**Remark on the claim of charged atoms at large U**

The manuscript concludes that, once the solid pink curve leaves zero, the two atoms of the covalent bond become oppositely charged. The figure doesn't establish this. To see why, follow one spin-up electron in the model bond at $U = 12$ eV, upward from the green diamond. Each black dot is one more round of the self-consistency cycle, not a moment in time.

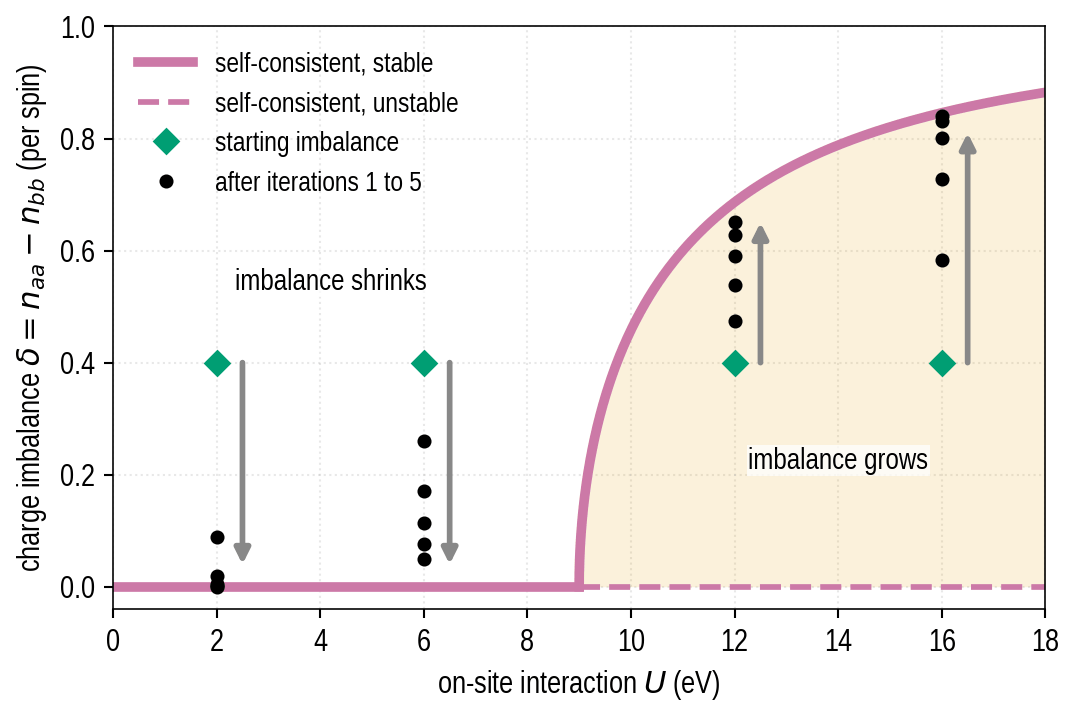

At height $\delta$, the electron has a share $(1+\delta)/2$ on atom $a$: 0.7 at the diamond. The dots stop short of the pink curve. Continue up to it, just below 0.7 on the axis, and the share settles near 0.84.

Where does its spin-down partner settle? The atoms are alike, so the pink curve needs a mirror image below the dashed line. The panel cuts that branch off. Each spin responds only to its own occupations, so the partner may end on either branch, with equal energy. The drawn branch gives charged atoms, with about 1.7 electrons on $a$ and 0.3 on $b$. The missing one gives neutral atoms with opposite magnetic moments.

Please extend the axis to $\delta=-1$ and mark both spins' endpoints. Please also compare the two states' total energies in a calculation where the electrostatic potential responds to charge transfer; here it is frozen.